# Current-independent ohmic drop across a modulated drift region

## Premises and conventions

A drift region of width $W=2d$ extends from the p⁺ emitter at $x=-d$ to the n⁺ emitter at $x=+d$. The diode is forward biased, and the current density $J>0$ points along $+x$. The elementary charge is $q>0$, and $V_T=k_BT/q$. Electron and hole densities are $n$ and $p$, and $N_D$ is the donor density of the region. The derivation rests on these premises:

1. The state is steady and one-dimensional.
2. The region is neutral and in high injection: $n=p+N_D$ with $p\gg N_D$, so $p=n$ is used throughout.
3. Net recombination is $R=n/\tau$, with one constant high-injection lifetime $\tau$.
4. The mobilities $\mu_n$ and $\mu_p$ are constant, and the Einstein relation $D_{n,p}=V_T\,\mu_{n,p}$ holds.
5. The emitters are ideal: no electron current enters the p⁺ side and no hole current enters the n⁺ side, so $J_n(-d)=0$ and $J_p(d)=0$.

Premise 5 makes bulk recombination the sole sink of injected carriers.

## The current fixes the mean density

The steady electron continuity equation is

$$\frac{dJ_n}{dx}=qR=\frac{qn}{\tau}.$$

Since $J=J_n+J_p$, premise 5 gives $J_n(d)=J$. Integrating from $-d$ to $d$ yields

$$J=\frac{q}{\tau}\int_{-d}^{d}n\,dx=\frac{qW\bar n}{\tau},\qquad \bar n=\frac{J\tau}{qW}, \tag{1}$$

where $\bar n$ is the spatial mean of $n$. The mean density is proportional to the current, whatever the shape of the profile.

## The ohmic part of the field

With $p=n$, the drift-diffusion currents are

$$J_n=q\mu_n nE+qD_n\frac{dn}{dx},\qquad J_p=q\mu_p nE-qD_p\frac{dn}{dx}.$$

Adding them and solving for the field gives

$$E=\frac{J}{q(\mu_n+\mu_p)n}-V_TB\,\frac{1}{n}\frac{dn}{dx},\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}. \tag{2}$$

The first term is the current density divided by the conductivity. Its integral is the ohmic drop. The second term is the Dember field, which arises from unequal diffusion of the two carriers.

Let angle brackets denote the mean over the region. Integrating the first term and inserting $J$ from (1) gives

$$V_\Omega=\frac{JW}{q(\mu_n+\mu_p)}\left\langle\frac1n\right\rangle
=\frac{W^2}{(\mu_n+\mu_p)\tau}\,g,\qquad g=\bar n\left\langle\frac1n\right\rangle. \tag{3}$$

The dimensionless factor $g$ depends on the shape of the profile and not on its height.

## The nearly uniform plasma

Write $n=\bar n(1+\delta)$, where $\langle\delta\rangle=0$ and $1+\delta>0$. The identity

$$\frac{1}{1+\delta}=1-\delta+\frac{\delta^2}{1+\delta}$$

gives, after averaging,

$$g=1+\left\langle\frac{\delta^2}{1+\delta}\right\rangle\ge1. \tag{4}$$

The term linear in $\delta$ has dropped out. If $|\delta|\le\varepsilon<1$ everywhere, then $1\le g\le1+\varepsilon^2/(1-\varepsilon)$. As $\varepsilon\to0$, $g\to1$ and (3) becomes

$$\boxed{V_M=\frac{W^2}{(\mu_n+\mu_p)\tau}} \tag{5}$$

Neither $J$ nor $N_D$ appears. Raising the current raises $\bar n$, and with it the conductivity, in the same proportion. The doping has dropped out through premise 2. By (4), $V_M$ is also a lower bound on the ohmic drop for every positive profile that satisfies the premises.

## The profile and its shape factor

Eliminating $E$ from $J_n$ with (2) gives

$$J_n=\frac{\mu_n}{\mu_n+\mu_p}J+qD_a\frac{dn}{dx},\qquad
D_a=2V_T\frac{\mu_n\mu_p}{\mu_n+\mu_p}.$$

Because $J$ is constant in $x$, continuity becomes

$$D_a\frac{d^2n}{dx^2}=\frac n\tau.$$

Define $L_a=\sqrt{D_a\tau}$, $u=x/L_a$ and $a=d/L_a$. The emitter conditions $J_n(-d)=0$ and $J_n(d)=J$, together with $\mu_n/(\mu_n+\mu_p)=(1+B)/2$, become

$$\left.\frac{dn}{dx}\right|_{-d}=-\frac{(1+B)J}{2qD_a},\qquad
\left.\frac{dn}{dx}\right|_{d}=\frac{(1-B)J}{2qD_a}.$$

From (1), $J/(2qD_a)=\bar n a/L_a$. The solution is therefore

$$\frac{n}{\bar n}=a\left(\frac{\cosh u}{\sinh a}-B\frac{\sinh u}{\cosh a}\right). \tag{6}$$

Its mean is one, as (1) requires. Its shape depends on $a$ and $B$ alone, so $g$ is independent of current even when the plasma is not uniform.

To evaluate $g$, set

$$S=\sqrt{\frac1{\sinh^2a}-\frac{B^2}{\cosh^2a}},\qquad \tanh u_0=B\tanh a.$$

Then $n/\bar n=aS\cosh(u-u_0)$. An antiderivative of $1/\cosh u$ is $\arctan(\sinh u)$, so

$$g=\frac{\arctan[\sinh(a-u_0)]+\arctan[\sinh(a+u_0)]}{2a^2S}. \tag{7}$$

For small $a$, expanding (6) with $|u|\le a$ gives, to second order in $a$,

$$\delta=\frac{u^2}{2}-\frac{a^2}{6}-Bau.$$

The product of the even part and the odd part averages to zero. The squares contribute $a^4/45$ and $B^2a^4/3$, respectively, so (4) gives

$$g=1+\left(\frac1{45}+\frac{B^2}{3}\right)a^4+O(a^6). \tag{8}$$

The uniform limit is thus $a\to0$, or $W\ll2L_a$, and the correction to (5) starts at fourth order in $a$.

## The Dember contribution

The integral of the second term in (2) is

$$V_D=V_TB\ln\frac{n(-d)}{n(d)}
=V_TB\ln\frac{1+B\tanh^2a}{1-B\tanh^2a}. \tag{9}$$

The full drop across the drift region is $V_\Omega+V_D$. Using $L_a^2=D_a\tau$, equation (5) can be written as $V_M=2(1-B^2)a^2V_T$. For small $a$, (9) gives $V_D=2B^2a^2V_T$ to leading order. Both parts are of order $a^2$, and their sum tends to $2a^2V_T$. Equation (5) is therefore the ohmic part of the drop; it equals the leading-order full drop when $\mu_n=\mu_p$. The Dember part is also independent of current and doping under the premises.

## Numerical illustration

Consider a model drift region for a silicon freewheeling diode with platinum lifetime control at 300 K. The assumed width is $W=$ 400 µm, and the assumed donor density is $N_D=$ 2 × 10¹³ cm⁻³. The assumed mobilities are $\mu_n=$ 1000 and $\mu_p=$ 400 cm² V⁻¹ s⁻¹. Platinum enters the model through the assumed high-injection lifetime $\tau=$ 20 µs. The results are those of this model.

Equation (5) gives

$$V_M=\frac{W^2}{(\mu_n+\mu_p)\tau}=57.1\ \text{mV}.$$

For three current densities, (1) gives the mean plasma density, and $JW/[q(\mu_n+\mu_p)\bar n]$ gives the uniform-plasma drop:

| $J$ (A cm⁻²) | $\bar n$ (cm⁻³) | Ohmic drop (mV) |
|---:|---:|---:|
| 25 | 7.80 × 10¹⁶ | 57.1 |
| 50 | 1.56 × 10¹⁷ | 57.1 |
| 100 | 3.12 × 10¹⁷ | 57.1 |

The minimum of (6) is $\bar n aS$. At the lowest current in the table it equals 2940 times $N_D$, which supports the high-injection premise.

The ambipolar length is $L_a=$ 172 µm, so $a=$ 1.16. Equation (7) then gives $g=$ 1.065. The ohmic drop with the spatial profile included is $gV_M=$ 60.8 mV, and the uniform formula lies 6.1 percent below it. The Dember contribution from (9) is 6.61 mV, which brings the full drop across the model drift region to 67.4 mV at each of the three currents.

The uniform formula (5) is compared with the ohmic drop $gV_M$ for the spatial profile (6) as the width $W$ varies, with the temperature, mobilities and lifetime held at the values above. The two curves nearly coincide for a narrow region. As $W$ grows, the uniform formula falls increasingly below the drop with the profile included.

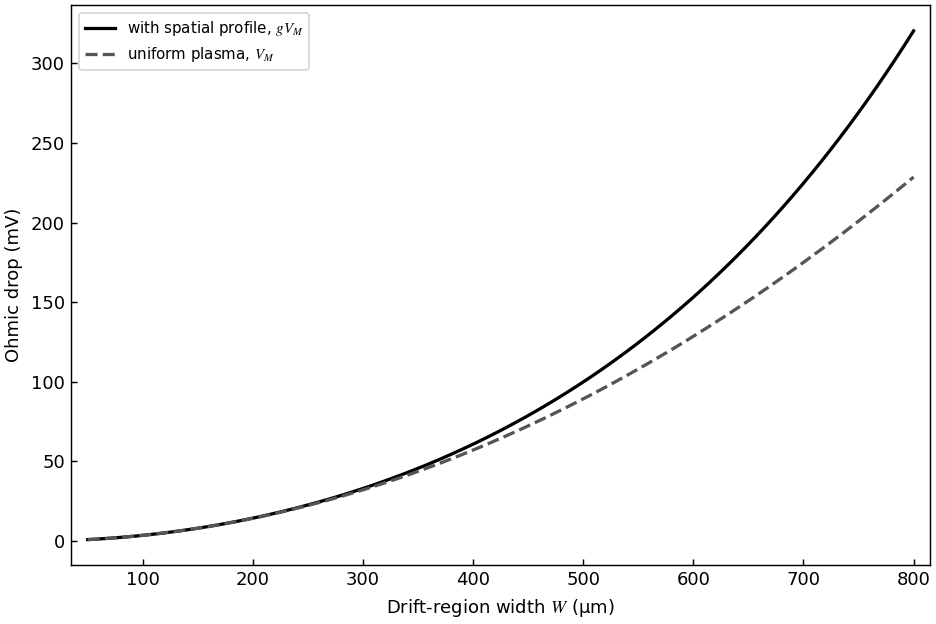

